## How many pipeline stages minimise latency × clock period on a repeated wire?

I am planning a network-on-chip link between two tiles 2 mm apart. My model of the wire is a chain of 20 identical repeater segments, each with an assumed delay of 18 ps, so the total wire delay is $D$ = 360 ps. I can place registers at segment boundaries and so divide the wire into $n$ equal stages. Each stage then carries a register overhead $t$, for which I assume 80 ps.

The latency is $D+nt$ and the clock period is $D/n+t$. More stages shorten the period but lengthen the latency, so I want to minimise the product of the two. I was told that the minimum lies at $n=D/t$, where the period is $2t$ and the product is $4Dt$.

How does this follow? I would like to see the calculus, and also an argument that explains why the period comes out as $2t$, whatever the length of the wire. And what do I do when $D/t$ is not a whole number?

---

## Answer

The product is least when the registers take as much time as the wire, $nt=D$. Each clock period is then half wire delay and half register overhead, which makes it $2t$. Below are two derivations, one by differentiating with respect to $n$ and one that leaves $n$ out until the end. The whole-number question comes after them.

### Conventions

- $n$ is the number of stages. Counting the sending and receiving registers at the ends, the link has $n+1$ registers, of which $n-1$ are inserted along the wire.
- $t$ is the part of a stage's delay that is not wire delay: the clock-to-output delay of the launching register, the setup time of the capturing register and any margin for clock skew. It is counted once per stage.
- All registers share one clock, which runs at the shortest period a stage permits:

$$T=\frac{D}{n}+t .$$

- The latency $L$ runs from the clock edge that launches a word at the sender to the edge that captures it at the receiver. The word crosses one stage per period, so

$$L=nT=D+nt .$$

- The quantity to be minimised is $P=LT$. If one word enters the link per period, the throughput is $1/T$, and $P$ is the latency divided by the throughput.

Both $D$ and $t$ are positive and do not depend on $n$. For the derivations $n$ may be any positive real number.

### Derivation 1: differentiate with respect to the number of stages

Multiply out the product:

$$P(n)=(D+nt)\left(\frac{D}{n}+t\right)=\frac{D^2}{n}+2Dt+nt^2 .$$

The first term falls with $n$, the last one rises, and the middle one is constant. The first two derivatives are

$$\frac{dP}{dn}=t^2-\frac{D^2}{n^2},\qquad \frac{d^2P}{dn^2}=\frac{2D^2}{n^3}.$$

Setting the first derivative to zero gives $n^2=D^2/t^2$. Since $n$, $D$ and $t$ are positive, the one admissible root is

$$n^*=\frac{D}{t}.$$

The second derivative is positive for every $n>0$, so $P$ is strictly convex there. Its stationary point is therefore the global minimum on $n>0$.

Now insert $n^*$ into the period, the latency and the product:

$$T^*=\frac{D}{D/t}+t=2t,\qquad L^*=D+\frac{D}{t}\,t=2D,\qquad P^*=L^*T^*=4Dt .$$

This is the stated result.

### Derivation 2: share out the clock period

Set $n$ aside and ask how a clock period is spent. Let $u$ be the fraction of the period taken by register overhead, with $0<u<1$. The remaining fraction $1-u$ is wire delay.

**The period.** The overhead $t$ fills the fraction $u$ of the period, so $t=uT$ and

$$T=\frac{t}{u}.$$

**The latency.** The stages are equal, so every period of the trip is split in the same way. The whole trip then also spends the fraction $1-u$ of its time on wire delay. That wire delay adds up to $D$, so $D=(1-u)L$ and

$$L=\frac{D}{1-u}.$$

**The product.** Multiplying the two gives

$$P=\frac{Dt}{u(1-u)} .$$

The numerator is fixed, so $P$ is least where $u(1-u)$ is greatest. Completing the square,

$$u(1-u)=\frac14-\left(u-\frac12\right)^2\le\frac14 ,$$

with equality at $u=\tfrac12$ and nowhere else. Hence

$$P\ge 4Dt,$$

and the minimum is reached when half of each period is register overhead. At $u=\tfrac12$ the expressions above give $T=2t$ and $L=2D$.

**The number of stages.** The latency is $n$ periods, so

$$n=\frac{L}{T}=\frac{D}{t}\,\frac{u}{1-u},$$

which equals $D/t$ at $u=\tfrac12$.

This answers your question about the period. The length of the wire enters $P$ through the constant factor $D$, which does not affect the best value of $u$. A wire with a larger $D$ gets more stages, each with the same wire delay $t$, and the period stays at $2t$.

The clock period $T$ is varied in the plot, which shows the product $P$ for wires of 10, 20 and 40 segments, with $n$ taken as continuous. The register overhead is held at 80 ps and the delay per segment at 18 ps. A longer wire raises the whole curve, but all three have their minimum at the same period, $2t$ = 160 ps.

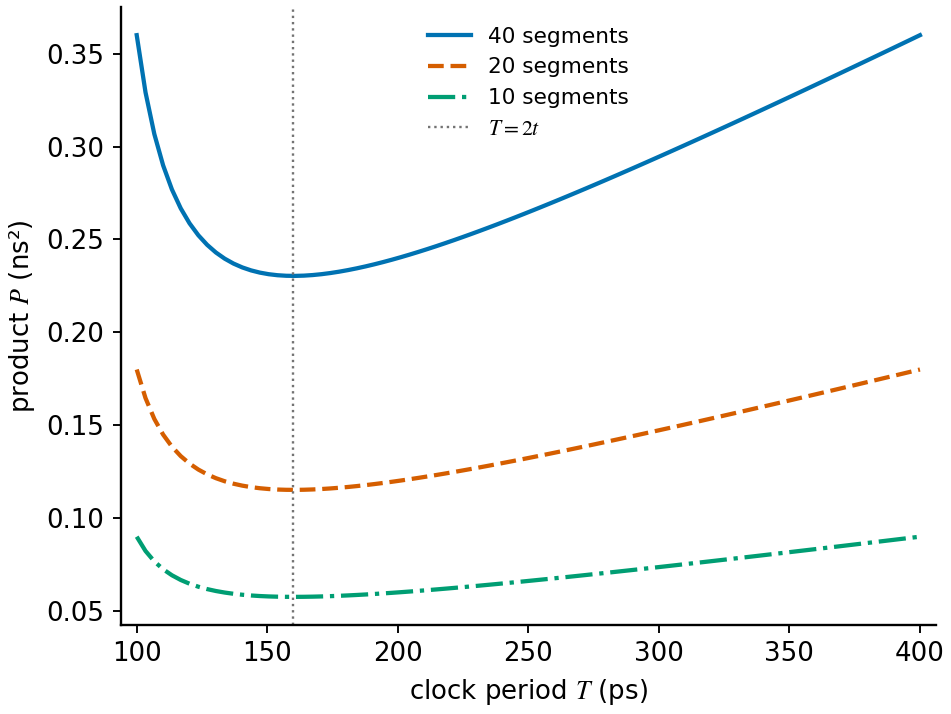

### When $D/t$ is not a whole number

The link has a whole number of stages, $n\ge1$. Compare neighbouring choices:

$$P(n+1)-P(n)=t^2-\frac{D^2}{n(n+1)} .$$

The right-hand side increases with $n$. One more stage lowers the product as long as $n(n+1)<(D/t)^2$, and beyond that point it no longer does. This gives the rule:

> Take the smallest whole number $n\ge1$ for which $n(n+1)\ge(D/t)^2$.

If equality holds, $n$ and $n+1$ give the same product. The rule also covers a wire with $D<t$, for which it returns $n=1$.

For your link $D/t$ = 4.5, and its square is 20.25. Since $4\cdot5=20$ is below this value and $5\cdot6=30$ is above it, the rule selects $n=5$. Registers at segment boundaries give equal stages when $n$ divides the number of segments, and these are the possible choices:

| $n$ | latency (ps) | period (ps) | product (ns²) |
|---:|---:|---:|---:|
| 1 | 440 | 440 | 0.19360 |
| 2 | 520 | 260 | 0.13520 |
| 4 | 680 | 170 | 0.11560 |
| 5 | 760 | 152 | 0.11552 |
| 10 | 1160 | 116 | 0.13456 |
| 20 | 1960 | 98 | 0.19208 |

The lower bound $4Dt$ is 0.11520 ns². Five stages exceed it by 0.28 percent. Each stage then spans four segments, or 0.40 mm of wire. These values belong to the model with your assumed delays.

The cost of any other choice follows from writing $n=x\,n^*$:

$$\frac{P}{4Dt}=\frac{(1+x)^2}{4x}.$$

Replacing $x$ by $1/x$ leaves this ratio unchanged. Twice the optimum number of stages and half of it therefore carry the same penalty: the ratio is $9/8$, one eighth above the minimum. The two choices differ in what they favour. With $x=2$ the period is $3t/2$ and the latency $3D$, while with $x=\tfrac12$ the period is $3t$ and the latency $3D/2$.

### What each route assumes

**Both routes** assume a common clock, a latency of $n$ full periods, and values of $D$ and $t$ that stay the same when registers are added.

**Derivation 1** also treats $n$ as a continuous variable and $P$ as a differentiable function of it. The constancy of $D$ enters when the derivative is taken. Suppose instead that inserting registers changes the wire delay, so that $D$ becomes a differentiable function $D(n)$ while $t$ stays fixed. With $L=D(n)+nt$ and $P=L^2/n$,

$$\frac{dP}{dn}=\frac{L}{n^2}\left(2n\frac{dL}{dn}-L\right),$$

and the condition for a stationary point becomes

$$nt+2n\frac{dD}{dn}=D(n).$$

It reduces to $nt=D$ when $dD/dn=0$.

**Derivation 2** needs no derivative. It assumes that one fraction $u$ describes every stage, which is where the equal division of the wire enters. It also assumes that $u$ can take the value $\tfrac12$. With whole numbers of stages, $u=nt/(D+nt)$ takes separate values, and $\tfrac12$ is among them when $D/t$ is a whole number. The bound $P\ge4Dt$ holds in either case, because it is true for every $u$ between 0 and 1.

The equal division can itself be justified. Let the stages have wire delays $d_1,\dots,d_n$ with sum $D$. The common clock must wait for the slowest stage, so

$$T=\max_i d_i+t\ \ge\ \frac{D}{n}+t ,$$

because the largest of $n$ numbers is at least their mean. The latency is still $nT$, and the product $nT^2$ is therefore no smaller than for equal stages. Hence $4Dt$ is a lower bound for unequal stages too.